\section*{Conventions}

An orientation $g$ is the proper rotation that takes crystal coordinates to sample coordinates. A unit vector $\mathbf h$ in the crystal then points along $\mathbf y=g\mathbf h$ in the sample. The orientation distribution $f(g)\ge 0$ has mean 1 over all rotations, so a random film has $f=1$. The crystal has a group $G$ of proper rotations $s$, and $f(gs)=f(g)$. No sample symmetry is assumed. The expansion is
\begin{equation}
f(g)=\sum_{l}\sum_{m,n=-l}^{l}C_l^{mn}D^l_{mn}(g),\qquad
Y_{ln}(g^{-1}\mathbf x)=\sum_m D^l_{mn}(g)\,Y_{lm}(\mathbf x),
\end{equation}
where the second relation defines $D^l_{mn}$ and the $Y_{lm}$ are orthonormal spherical harmonics with the Condon--Shortley phase.

\section*{Problem 1: From orientations to one pole figure}

The pole density $P_{\mathbf h}(\mathbf y)$ is the average of $f$ over all $g$ with $g\mathbf h=\mathbf y$. Express it through the coefficients $C_l^{mn}$.

\subsection*{Solution}

Let $A_{mn}$ be the average of $D^l_{mn}(g)$ over these rotations. By the definition of $D^l_{mn}$, the sum $\sum_m A_{mn}Y_{lm}(\mathbf x)$ is the average of $Y_{ln}(g^{-1}\mathbf x)$. Since $(g^{-1}\mathbf x)\cdot\mathbf h=\mathbf x\cdot\mathbf y$, the vector $g^{-1}\mathbf x$ runs over a circle about $\mathbf h$.

Averaging $Y_{ln}$ over rotations about $\mathbf h$ gives a harmonic of order $l$ with axial symmetry about $\mathbf h$. Such a function is a multiple of the Legendre polynomial $P_l$. Its value at $\mathbf h$ itself fixes the factor as $Y_{ln}(\mathbf h)$. Hence
\begin{equation}
\sum_m A_{mn}Y_{lm}(\mathbf x)=P_l(\mathbf x\cdot\mathbf y)\,Y_{ln}(\mathbf h).
\end{equation}
The addition theorem,
\begin{equation}
P_l(\mathbf x\cdot\mathbf y)=\frac{4\pi}{2l+1}\sum_m Y_{lm}^*(\mathbf y)Y_{lm}(\mathbf x),
\end{equation}
then gives $A_{mn}$ by comparison of coefficients, and
\begin{equation}
P_{\mathbf h}(\mathbf y)=\sum_l\frac{4\pi}{2l+1}\sum_{m,n}C_l^{mn}\,Y_{lm}^*(\mathbf y)\,Y_{ln}(\mathbf h).
\end{equation}

\section*{Problem 2: What Friedel's law removes}

In kinematic diffraction the intensity is proportional to $|F(\mathbf q)|^2$, with $F(\mathbf q)=\int\rho(\mathbf x)e^{i\mathbf q\cdot\mathbf x}d^3x$ over the unit cell. Show which orders $l$ enter the measured pole figures, and when they can be recovered.

\subsection*{Solution}

For real $\rho$, $F(-\mathbf q)=F^*(\mathbf q)$. For a centrosymmetric crystal with its origin at an inversion centre, $F(-\mathbf q)=F(\mathbf q)$ even if $\rho$ is complex. In both cases the reflections $\mathbf h$ and $-\mathbf h$ have equal intensity. A detector set for the scattering direction $\mathbf y$ therefore collects crystals with either pole along $\mathbf y$, with equal weight:
\begin{equation}
\bar P_{\mathbf h}(\mathbf y)=\tfrac12\left[P_{\mathbf h}(\mathbf y)+P_{-\mathbf h}(\mathbf y)\right].
\end{equation}
Because $Y_{ln}(-\mathbf h)=(-1)^lY_{ln}(\mathbf h)$, each order acquires the factor $[1+(-1)^l]/2$. This factor is 1 for even $l$ and 0 for odd $l$. Adding further reflections does not help, since the factor does not depend on $\mathbf h$.

For even $l$, integrating a complete pole figure against $Y_{lm}(\mathbf y)$ isolates $\sum_n C_l^{mn}Y_{ln}(\mathbf h)$. Crystal symmetry makes this sum a combination of $M(l)$ linearly independent invariant harmonics $k_\nu(\mathbf h)$. Poles $\mathbf h_i$ for which the matrix $k_\nu(\mathbf h_i)$ has rank $M(l)$ determine all coefficients of that order.

This is the ghost theorem: pole figures fix the even part $f_{\rm e}$ of $f=f_{\rm e}+f_{\rm o}$ and carry no term from the odd part $f_{\rm o}$. The separate condition $f\ge0$ adds the inequality $f_{\rm o}\ge -f_{\rm e}$.

\section*{Problem 3: Lowest odd order for 222, 422 and 622}

These groups have an $n$-fold axis along $z$, with $n=2,4,6$, and a twofold axis along $x$. Find the lowest odd order that crystal symmetry allows.

\subsection*{Solution}

Invariance under the $n$-fold axis requires $m$ to be a multiple of $n$. The twofold rotation about $x$ maps the polar angles $(\theta,\varphi)$ to $(\pi-\theta,-\varphi)$, which gives
\begin{equation}
Y_{lm}\;\rightarrow\;(-1)^l\,Y_{l,-m}.
\end{equation}
For odd $l$ the harmonic with $m=0$ changes sign and is forbidden. Each pair $\pm m$ with $m>0$ leaves one invariant, $Y_{lm}-Y_{l,-m}$. The number of invariants is therefore
\begin{equation}
M(l)=\left\lfloor \frac{l}{n}\right\rfloor\qquad(l\ \text{odd}).
\end{equation}
The first odd $l$ with $l\ge n$ is $n+1$, since $n$ is even. This is 3 for 222, 5 for 422 and 7 for 622.

\section*{Problem 4: The cubic group 432}

Find the lowest odd order for 432, and construct textures that differ in this order but share all pole figures.

\subsection*{Solution}

The number of invariants is the trace of the projector onto them, which is the group average of the character
\begin{equation}
\chi_l(\omega)=\sum_{m=-l}^{l}\cos m\omega=\frac{\sin[(2l+1)\omega/2]}{\sin(\omega/2)}.
\end{equation}
The group 432 has 24 rotations: the identity, 9 by $\pi$, 8 by $2\pi/3$ and 6 by $\pi/2$. Thus
\begin{equation}
M(l)=\tfrac1{24}\left[2l+1+9(-1)^l+8\chi_l(2\pi/3)+6\chi_l(\pi/2)\right].
\end{equation}
The four terms in the bracket are, for the first odd orders:

\begin{center}
\begin{tabular}{ccccccc}
$l$ & identity & $\pi$ & $2\pi/3$ & $\pi/2$ & sum & $M(l)$\\ \hline
1 & 3 & $-9$ & 0 & 6 & 0 & 0\\
3 & 7 & $-9$ & 8 & $-6$ & 0 & 0\\
5 & 11 & $-9$ & $-8$ & 6 & 0 & 0\\
7 & 15 & $-9$ & 0 & $-6$ & 0 & 0\\
9 & 19 & $-9$ & 8 & 6 & 24 & 1
\end{tabular}
\end{center}

The first hidden order is $l=9$, with one invariant. Up to a factor it is the polynomial
\begin{equation}
Q(\mathbf h)=xyz\,(x^2-y^2)(y^2-z^2)(z^2-x^2),\qquad \mathbf h=(x,y,z).
\end{equation}
It is homogeneous of degree 9 and its Laplacian vanishes. It is unchanged by the fourfold rotation $(x,y,z)\to(-y,x,z)$ and by cyclic exchange of the coordinates, and these two operations generate 432.

Let $\mathbf n$ be the film normal and take
\begin{equation}
f_a(g)=1+a\,Q(g^{-1}\mathbf n),\qquad |a|\le1.
\end{equation}
On the unit sphere every factor of $Q$ has magnitude at most 1, so $f_a\ge0$. The circle average of Problem 1 gives
\begin{equation}
P_{\mathbf h}(\mathbf y)=1+a\,P_9(\mathbf n\cdot\mathbf y)\,Q(\mathbf h).
\end{equation}
Since $Q(-\mathbf h)=-Q(\mathbf h)$, the measured pole figure is $\bar P_{\mathbf h}=1$ for every reflection and every $a$. All these textures give the pole figures of a random film.

The lowest hidden orders are now complete:

\begin{center}
\begin{tabular}{lcccc}
rotation group & 222 & 422 & 622 & 432\\ \hline
lowest odd order & 3 & 5 & 7 & 9
\end{tabular}
\end{center}

\section*{Problem 5: One sharp cubic component}

A component centred at $g_0$ is described by the kernel of isotropic rotational diffusion,
\begin{equation}
\psi(\omega)=\sum_l(2l+1)\,e^{-l(l+1)\kappa}\,\chi_l(\omega),
\end{equation}
which is non-negative and has mean 1. The assumed spread is $\kappa=$ 0.003. Find the peak density of the component, and the peak that remains when all odd orders are set to zero.

\subsection*{Solution}

The bell falls to half its maximum at a rotation of 5.23 degrees from the centre. Averaging over crystal symmetry gives
\begin{equation}
f(g)=\tfrac1{24}\sum_{s}\psi\big(\omega(g_0^{-1}gs)\big),
\end{equation}
where $\omega(r)$ is the angle of the rotation $r$. For $g=g_0r$ this becomes
\begin{equation}
T(r)=\sum_l(2l+1)e^{-l(l+1)\kappa}S_l(r),\qquad
S_l(r)=\tfrac1{24}\sum_s\chi_l\big(\omega(rs)\big).
\end{equation}
Let $E(r)$ be the same sum over even $l$. At the centre $r$ is the identity, written $r=1$, and $S_l(1)=M(l)$. With sums taken to $l=100$, the peak values are $T(1)=$ 450 and $E(1)=$ 287, in multiples of the random density. The even-only peak is a fraction 0.638 of the true one. The first hidden order by itself contributes $19\,e^{-9\cdot10\,\kappa}=$ 14.5 to the true peak.

\section*{Problem 6: A tungsten film with several components}

A model film of bcc tungsten contains two sharp components and a random remainder. Component A has a $(110)$ plane parallel to the surface. Component B has a $(100)$ plane parallel to the surface and shares the in-plane $[001]$ direction of A. The assumed volume fractions are $v_A=$ 0.8 and $v_B=$ 0.1, and the random remainder is $v_R=1-v_A-v_B$. Both components have the spread $\kappa$ of Problem 5. Compare the true densities at A and B with those obtained from the even orders.

\subsection*{Solution}

\textbf{Which orders are hidden.} A bcc crystal with one atom per lattice point is centrosymmetric, so Friedel's law holds, and its proper rotations form 432. Inversion of the crystal places no further condition on $f$, which is defined on proper rotations. The hidden orders therefore start at $l=9$.

\textbf{The relation between A and B.} The orientations obey $g_B=g_Ar$, where $r$ is a rotation by $\pi/4$ about the crystal axis $[001]$. The angles of the 24 products $rs$ follow from the scalar parts $\cos(\omega/2)$ of the unit quaternions:

\begin{center}
\begin{tabular}{lccccc}
number of products & 2 & 2 & 4 & 8 & 8\\ \hline
$\omega$ or $\cos\omega$ & $\omega=\pi/4$ & $\omega=3\pi/4$ & $\omega=\pi$ & $\cos\omega=-\sin^2(\pi/8)$ & $\cos\omega=-\cos^2(\pi/8)$
\end{tabular}
\end{center}

Inserting them in $S_l(r)$ gives $E(r)=$ 26.2, whereas $|T(r)|$ is less than one millionth of $E(r)$. Component A thus creates a false density at B when the odd orders are missing.

The four products with $\omega=\pi$ explain it. They arise from the four twofold axes perpendicular to $[001]$. For them $\chi_l(\pi)=(-1)^l$, so all even orders add with the same sign. They contribute 27.8 to $E(r)$, and the other 20 products contribute −1.58. With the odd orders restored, the sum cancels to $T(r)$.

\textbf{The two densities.} The rotation $r^{-1}$ gives the same set of angles, so
\begin{equation}
f(g_A)=v_AT(1)+v_BT(r)+v_R,\qquad
f(g_B)=v_BT(1)+v_AT(r)+v_R.
\end{equation}
The even-only densities follow by replacing $T$ with $E$; the random term has $l=0$ and is kept.

\begin{center}
\begin{tabular}{lcc}
density (random film = 1) & true & even orders\\ \hline
at A & 360 & 232\\
at B & 45.1 & 49.8\\
ratio B to A & 0.125 & 0.214
\end{tabular}
\end{center}

The even-only distribution overstates the weak component B relative to A.

\textbf{A ghost without a component.} Now let the material of B become random while A stays unchanged. The true density at $g_B$ is $v_AT(r)+1-v_A=$ 0.200. The even orders give $v_AE(r)+1-v_A=$ 21.2. This false density at an orientation without a texture component is a ghost. The missing odd part there is $f_{\rm o}(g_B)=$ −21.0. Further pole figures cannot supply it, because each of them lacks the orders $l=9$ and above that are odd. For this model film, a raised even-order density at B is therefore not by itself proof of a component there.

The rotation angle from A about the crystal axis $[001]$ is varied in the plot, which shows the true and even-order densities for $v_A=$ 0.8, $\kappa=$ 0.003 and an otherwise random film. Away from A the true density falls to the random background $1-v_A$, while the even-order density stays far above it. The ghost at B is thus part of a ridge along this rotation, not an isolated peak.

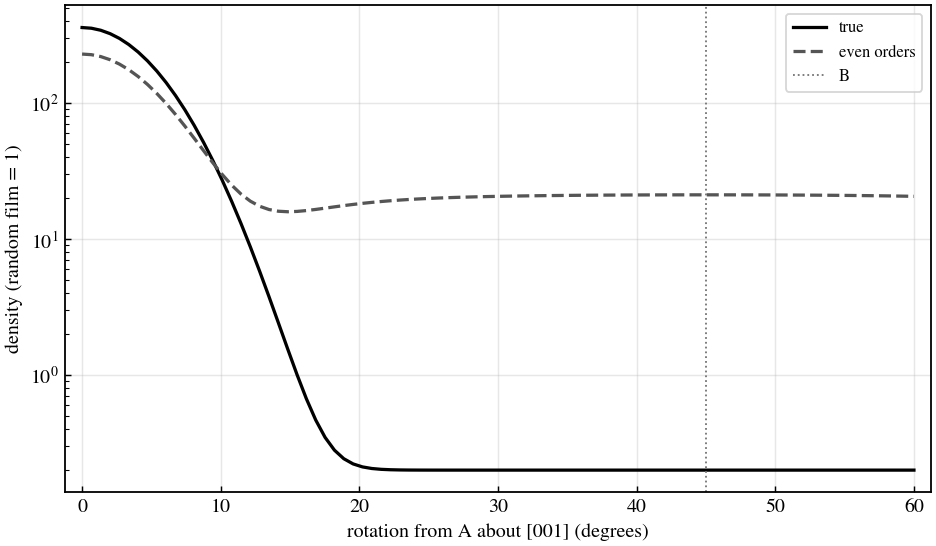

